Dear colleague,

A fixed--guided beam loses axial stiffness when its guided end is displaced sideways, because an axial pull can then lengthen the span by reshaping the bent beam as well as by stretching it. At a held lateral displacement and a small axial load, the stiffness halves at 7.64 beam widths. I derive this first, then follow it through the limits of displacement, load, holding stiffness and slope, and put in numbers for your polysilicon resonator beam.

\paragraph{Premises.}
Take a straight, uniform, initially unstressed Euler--Bernoulli beam (linearly elastic, without shear deformation) of Young's modulus $E$, length $L$, width $w$ in the plane of motion and depth $t$. Its section has area $A=wt$, second moment $I=tw^3/12$ and radius of gyration $r=\sqrt{I/A}=w/\sqrt{12}$. The deformation is static and confined to that plane. The end $x=0$ is clamped. The end $x=L$ is kept at zero slope and at lateral displacement $y$. It carries a lateral force $F$ and a force $P$ along the undeformed axis, positive in tension, and its axial displacement $u$ is positive away from the clamp.

Strains are small, and until I turn to finite slopes the deflection $v(x)$ obeys $v'^2\ll1$. Lateral force balance then reads
\begin{equation}
EIv'''-Pv'=-F,\qquad v(0)=v'(0)=v'(L)=0,\quad v(L)=y.
\label{eq:beam}
\end{equation}
The end moves axially by the elastic stretch minus the length taken up by the curve:
\begin{equation}
u=\frac{PL}{EA}-\frac12\int_0^L v'^2\,dx .
\label{eq:u}
\end{equation}
I define the axial, or guiding, stiffness $k$ by $1/k=\partial u/\partial P$ at fixed $y$. The straight beam has $k_0=EA/L$.

\paragraph{Dimensional analysis.}
The stiffness depends on $EA$, $EI$, $L$, $y$ and $P$. These five quantities are built from force and length, so $k/k_0$ is a function of three groups,
\begin{equation}
p=\frac{PL^2}{EI},\qquad \eta=\frac{y}{r},\qquad \delta=\frac{y}{L}.
\end{equation}
Because Eq.~\eqref{eq:beam} is linear, $v$ equals $y$ times a function of $x/L$ and $p$. The integral term of Eq.~\eqref{eq:u} therefore has the form $g(p)\,y^2/L$, and
\begin{equation}
\frac{uL}{r^2}=p-\eta^2g(p),\qquad
\frac{k_0}{k}=1+\eta^2h(p),\qquad h=-\frac{dg}{dp}.
\label{eq:scaling}
\end{equation}
The group $\delta$ has dropped out at small slopes. The stiffness halves at $y_{1/2}=r/\sqrt{h(p)}$, which at zero load is a pure number times the width, whatever the length, depth and modulus.

\paragraph{The shape at any load.}
Put $s=2x/L-1$, $v'=\delta\,\phi(s)$ and $F=K(p)\,EIy/L^3$. Let a subscript $s$ denote a derivative and $\langle\cdots\rangle$ the mean over $-1\le s\le1$. Equation~\eqref{eq:beam} becomes
\begin{equation}
4\phi_{ss}-p\phi=-K,\qquad \phi(\pm1)=0,\qquad \langle\phi\rangle=1 .
\label{eq:phi}
\end{equation}
With $z=\sqrt p/2$ its solution is
\begin{equation}
\phi=\frac{z\,(\cosh z-\cosh zs)}{z\cosh z-\sinh z},\qquad
K=\frac{4z^3}{z-\tanh z}.
\label{eq:K}
\end{equation}
This shape makes $V=\frac12\int_0^L(EIv''^2+Pv'^2)\,dx$ stationary at fixed $y$, and integration by parts gives $V=Fy/2$. When we differentiate $V$ with respect to $P$, the change of shape drops out by stationarity and leaves $\frac12\int_0^L v'^2dx$. With primes on $K$ denoting $d/dp$, it follows that
\begin{equation}
g=\tfrac12\langle\phi^2\rangle=\tfrac12K',\qquad h=-\tfrac12K'' .
\label{eq:gh}
\end{equation}
The loss of axial stiffness is thus fixed by the curvature of the lateral stiffness as a function of axial load.

\paragraph{Small load.}
Inserting the Taylor series of $\tanh z$ in Eq.~\eqref{eq:K} gives
\begin{equation}
K=12+\frac65p-\frac{p^2}{700}+\frac{p^3}{63000}+O(p^4).
\label{eq:series}
\end{equation}
The first term is the unloaded lateral stiffness, $k_y=12EI/L^3$. The second gives the shortening $3y^2/(5L)$ of the unloaded span. The third gives $h(0)=1/700$, and hence
\begin{equation}
\frac1k=\frac{L}{EA}+\frac{y^2L}{700\,EI}\qquad(p\to0).
\label{eq:main}
\end{equation}
Stretching and bending act as two springs in series. Their compliances are equal, and the stiffness is halved, at
\begin{equation}
y_*=\sqrt{\frac{700\,I}{A}}=\sqrt{\frac{175}{3}}\;w=7.64\,w .
\label{eq:ystar}
\end{equation}
To see the reshaping itself, solve Eq.~\eqref{eq:phi} order by order with $\phi=\phi_0+p\phi_1+p^2\phi_2+\dots$:
\begin{equation}
\begin{aligned}
\phi_0&=\tfrac32(1-s^2),\\
\phi_1&=-\frac{(1-s^2)(1-5s^2)}{160},\\
\phi_2&=\frac{11-81s^2+105s^4-35s^6}{134400}.
\end{aligned}
\label{eq:shapes}
\end{equation}
The sign of $\phi_1$ shows that tension lowers the slope at midspan and raises it near the ends. The span released by this change gives $h(0)=-\langle\phi_0\phi_1\rangle=1/700$ again.

\paragraph{Small and large displacement.}
Equation~\eqref{eq:main} can be written $k/k_0=1/(1+y^2/y_*^2)$, with the limits
\begin{equation}
k\simeq
\begin{cases}
\dfrac{EA}{L}\left(1-\dfrac{y^2}{y_*^2}\right), & y\ll y_*,\\[2ex]
\dfrac{700\,EI}{y^2L}\left(1-\dfrac{y_*^2}{y^2}\right), & y\gg y_* .
\end{cases}
\label{eq:ylimits}
\end{equation}
At a fixed stroke $y$, the stiffness therefore scales as $w$ for a wide beam and as $w^3$ for a narrow one, with the crossover at $w=\sqrt{3/175}\,y$. The ratio of axial to lateral stiffness, which measures how well the beam guides, is
\begin{equation}
\frac{k}{k_y}=\frac{L^2}{w^2+3y^2/175}.
\label{eq:ratio}
\end{equation}
Narrowing the beam raises this ratio toward the ceiling $(175/3)(L/y)^2$, which you can lift at a given stroke by lengthening the beam. The largest slope, at midspan, is $3y/(2L)$. The crossover $y_*$ thus lies within the small-slope premise when $L\gg11.5\,w$.

\paragraph{Small and large tension.}
The cubic term of Eq.~\eqref{eq:series} supplies the first load correction to $h$. For $p\gg1$, $\tanh z$ differs from unity by terms of order $e^{-\sqrt p}$, and without them
\begin{equation}
K=\frac{p}{1-2/\sqrt p}=p+2\sqrt p+4+\frac{8}{\sqrt p}+O(p^{-1}).
\end{equation}
Differentiating each series twice, we obtain
\begin{equation}
h\simeq
\begin{cases}
\dfrac1{700}\left(1-\dfrac{p}{30}\right), & p\to0,\\[2ex]
\dfrac1{4p^{3/2}}\left(1-\dfrac{12}{p}\right), & p\to\infty .
\end{cases}
\label{eq:hlimits}
\end{equation}
The halving displacement is correspondingly $y_{1/2}\simeq y_*(1+p/60)$ at small load and $y_{1/2}\simeq2rp^{3/4}(1+6/p)$ at large tension. The two leading terms of Eq.~\eqref{eq:hlimits} meet at
\begin{equation}
p_c=175^{2/3}=31.3,
\end{equation}
so the small load of Eq.~\eqref{eq:main} means $|P|\ll p_c\,EI/L^2$. Far above $p_c$, Eq.~\eqref{eq:K} describes a straight inclined segment joined to the ends by layers of length $L/\sqrt p=\sqrt{EI/P}$. The bending compliance is then $y^2\sqrt{EI}/(4L^2P^{3/2})$ to leading order, and increasing tension restores $k_0$.

Compared with its two leading terms, $y_*$ and $2rp^{3/4}$, the full halving displacement $y_{1/2}=r/\sqrt{h(p)}$ from Eqs.~\eqref{eq:K} and \eqref{eq:gh} is larger at every tension plotted. The figure shows all three in units of the width, with the lateral displacement held: the full curve starts near $7.64\,w$ and joins the $p^{3/4}$ law at large tension. The crossover is broad, and at $p_c=31.3$, where the leading terms meet, $y_{1/2}$ is already 1.53 times $y_*$.

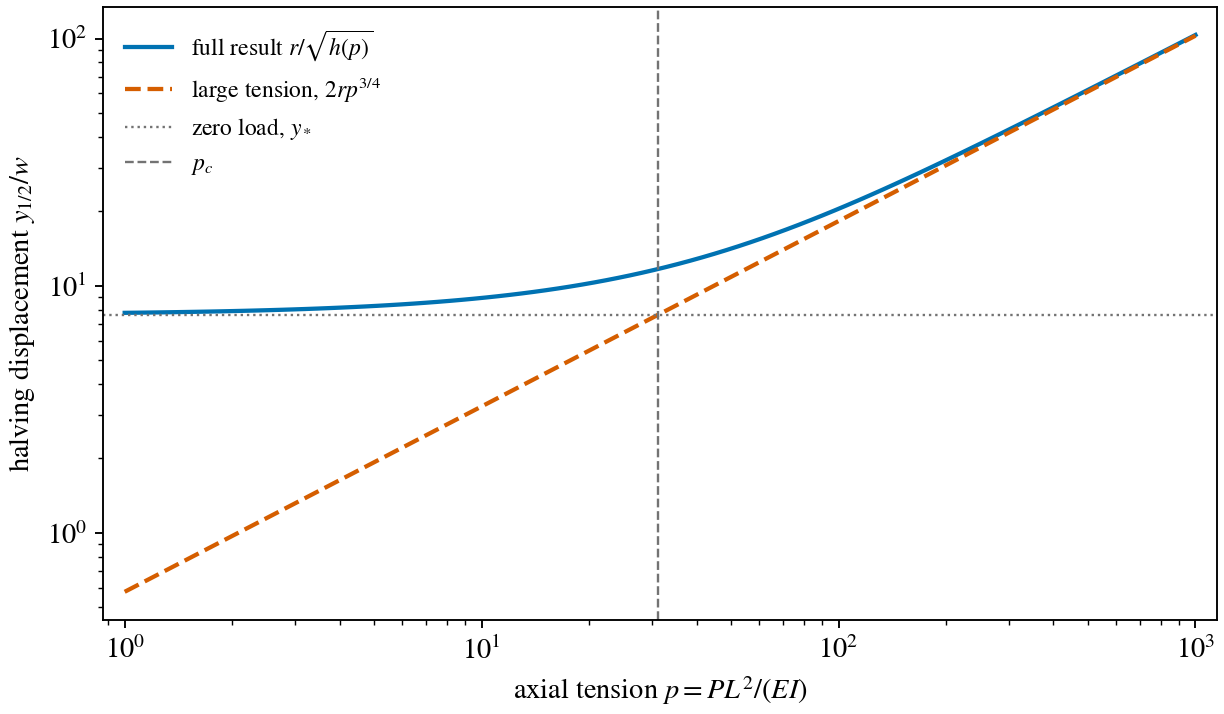

If you block the axial motion of the end, the deflection generates its own tension. Setting $u=0$ in Eq.~\eqref{eq:scaling} gives
\begin{equation}
p=\tfrac12\eta^2K'(p).
\label{eq:blocked}
\end{equation}
Iteration yields $p\simeq\frac35\eta^2(1-\eta^2/700)$ for small $\eta$ and $p\simeq\frac12\eta^2(1+\sqrt2/\eta)$ for large $\eta$. About this state the bending term $\eta^2h$ first grows as $\eta^2/700$ and finally decays as $1/(\sqrt2\,\eta)$. At $y=y_*$ the numerical root of Eq.~\eqref{eq:blocked} is $p=368$, above $p_c$, and $k/k_0=0.977$. To observe the halving at $y_*$ you must therefore let the span shorten.

\paragraph{Compression.}
For negative load put $z=i\zeta$, so that $p=-4\zeta^2$ and $K=4\zeta^3/(\tan\zeta-\zeta)$. With $y$ held, a perturbation of the shape has zero displacement and slope at both ends. The beam is therefore stable up to the clamped--clamped Euler load, that is, for $p>-4\pi^2$. Expansion about $\zeta=\pi/2$ gives
\begin{equation}
K=\frac{\pi^2}{8}(p+\pi^2)-\frac{10-\pi^2}{64}(p+\pi^2)^2+\dots
\label{eq:sway}
\end{equation}
The lateral stiffness changes sign at $p=-\pi^2$, where $h=(10-\pi^2)/64$, or 1.43 times its unloaded value. Near $\zeta=\pi$ we have $\tan\zeta-\zeta=-\pi+O((\zeta-\pi)^3)$, so $K$ agrees with $-(-p)^{3/2}/(2\pi)$ through second order. As buckling is approached, $h$ thus tends to the finite value $3/(32\pi^2)$, or 6.65 times its unloaded value.

\paragraph{Stiff and soft holding.}
Suppose you hold the end through a lateral spring of stiffness $\beta k_y$, whose far end stays put while $P$ changes; the end slope is still zero. Force balance keeps $(K+12\beta)\,y$ constant, so that $d\eta/dp=-\eta K'/(K+12\beta)$. Differentiating $u$ in Eq.~\eqref{eq:scaling} along this path gives the axial stiffness $k_\beta$:
\begin{equation}
\frac{k_0}{k_\beta}=1+\eta^2\left(h+\frac{K'^2}{K+12\beta}\right).
\label{eq:holder}
\end{equation}
Stability now also requires $K+12\beta>0$. The added term is the span released as tension draws the end back toward the axis. At zero load,
\begin{equation}
\frac{k_0}{k_\beta}=1+\frac{y^2}{y_*^2}\left(1+\frac{84}{1+\beta}\right),\qquad
y_{1/2}=y_*\sqrt{\frac{1+\beta}{85+\beta}} .
\label{eq:holder0}
\end{equation}
A stiff holder gives $y_{1/2}\simeq y_*(1-42/\beta)$, and a soft one gives $y_{1/2}\simeq(y_*/\sqrt{85})(1+42\beta/85)$. Retreat of the end and reshaping contribute equally at $\beta=83$, so a held displacement in Eq.~\eqref{eq:main} means $\beta\gg83$.

The limit $\beta\to0$ at a given deflection is a constant lateral force. The deflection-dependent compliance is then 85 times that of Eq.~\eqref{eq:main}, and the stiffness halves at 0.828 widths. By Eq.~\eqref{eq:sway}, the bracket in Eq.~\eqref{eq:holder} diverges in this limit as $\pi^2/[8(p+\pi^2)]$ when the compression approaches $p=-\pi^2$.

\paragraph{Finite slope.}
To isolate the remaining group $\delta$, hold $y$ again and take the inextensible limit $EA\to\infty$, in which $y_*/y\to0$. Let $x$ now be arc length and $\theta$ the tangent angle, and put $q=\sin\theta$, so that the held displacement is the linear constraint $\langle q\rangle=\delta$. The potential energy in units of $EI/L$ is
\begin{equation}
\begin{aligned}
\Pi&=\langle2\theta_s^2-p\cos\theta\rangle\\
&=-p+\left\langle2q_s^2+\tfrac12pq^2\right\rangle
+\left\langle2q^2q_s^2+\tfrac18pq^4\right\rangle+O(q^6).
\end{aligned}
\end{equation}
The quadratic part is minimised by $q=\delta\phi$. By stationarity, the first correction is the quartic part evaluated on that shape:
\begin{equation}
\Pi=-p+\tfrac12K\delta^2+M\delta^4+O(\delta^6),\qquad
M=\left\langle2\phi^2\phi_s^2+\tfrac18p\phi^4\right\rangle .
\end{equation}
With the polynomials of Eq.~\eqref{eq:shapes}, the coefficient of $p^2$ in $M$ is $-27/26950$. The span is $-L\,\partial\Pi/\partial p$, so the compliance is $-(L^3/EI)\,\partial^2\Pi/\partial p^2$, and at zero load
\begin{equation}
\frac1k=\frac{y^2L}{700\,EI}\left[1+\frac{108}{77}\,\delta^2+O(\delta^4)\right].
\label{eq:slope}
\end{equation}
In the window $y_*\ll y\ll L$, the compliance $y^2L/(700EI)$ thus has two leading relative corrections: $y_*^2/y^2$ from stretching and $108\delta^2/77$ from finite slope. They are equal at
\begin{equation}
y_s=\left(\frac{77}{108}\right)^{1/4}\sqrt{y_*L},
\end{equation}
beyond which the slope correction is the larger.

\paragraph{Numbers for your beam.}
Your width is $w=2\,\mu$m. I represent the beam by a model with an assumed modulus $E=160$~GPa, an assumed length $L=200\,\mu$m and an assumed depth $t=4\,\mu$m. Results that depend on these three values belong to the model and are not data for polysilicon.

The width by itself fixes $r=0.577\,\mu$m and the zero-load halving displacements: $y_*=15.3\,\mu$m with the displacement held, and $1.66\,\mu$m with the lateral force held. It also fixes the fraction of $k_0$ that remains at zero load, from Eq.~\eqref{eq:holder0}:

\begin{center}
\begin{tabular}{ccc}
\hline
$y$ ($\mu$m) & displacement held & force held\\
\hline
1 & 0.996 & 0.7330\\
2 & 0.983 & 0.4070\\
5 & 0.903 & 0.0989\\
10 & 0.700 & 0.0267\\
20 & 0.368 & 0.0068\\
\hline
\end{tabular}
\end{center}

The model has $k_0=6.40$~kN/m and $k_y=0.640$~N/m. Its guiding ratio, Eq.~\eqref{eq:ratio}, falls from 10000 when straight to 5000 at $y_*$. There the largest slope is 0.115, and the largest bending strain, $w/2$ times the end curvature $6y/L^2$, is 0.229\,\%. The slope correction overtakes the stretching correction at $y_s=50.8\,\mu$m, where each is 9.05\,\%.

The unit of load is $EI/L^2=10.7\,\mu$N. The crossover $p_c$ corresponds to a tension of $334\,\mu$N, or an axial stress of 41.7~MPa, at which Eqs.~\eqref{eq:K} and \eqref{eq:gh} give $y_{1/2}=23.4\,\mu$m. A compression of $105\,\mu$N cancels the lateral stiffness and lowers $y_{1/2}$ to $12.8\,\mu$m. At the buckling load of $421\,\mu$N it has fallen to $5.92\,\mu$m.

The stiffness of this model beam is therefore halved at $15.3\,\mu$m if the end is free to move axially, the axial load is much smaller in magnitude than $334\,\mu$N, and the lateral holder is much stiffer than $83k_y=53.1$~N/m.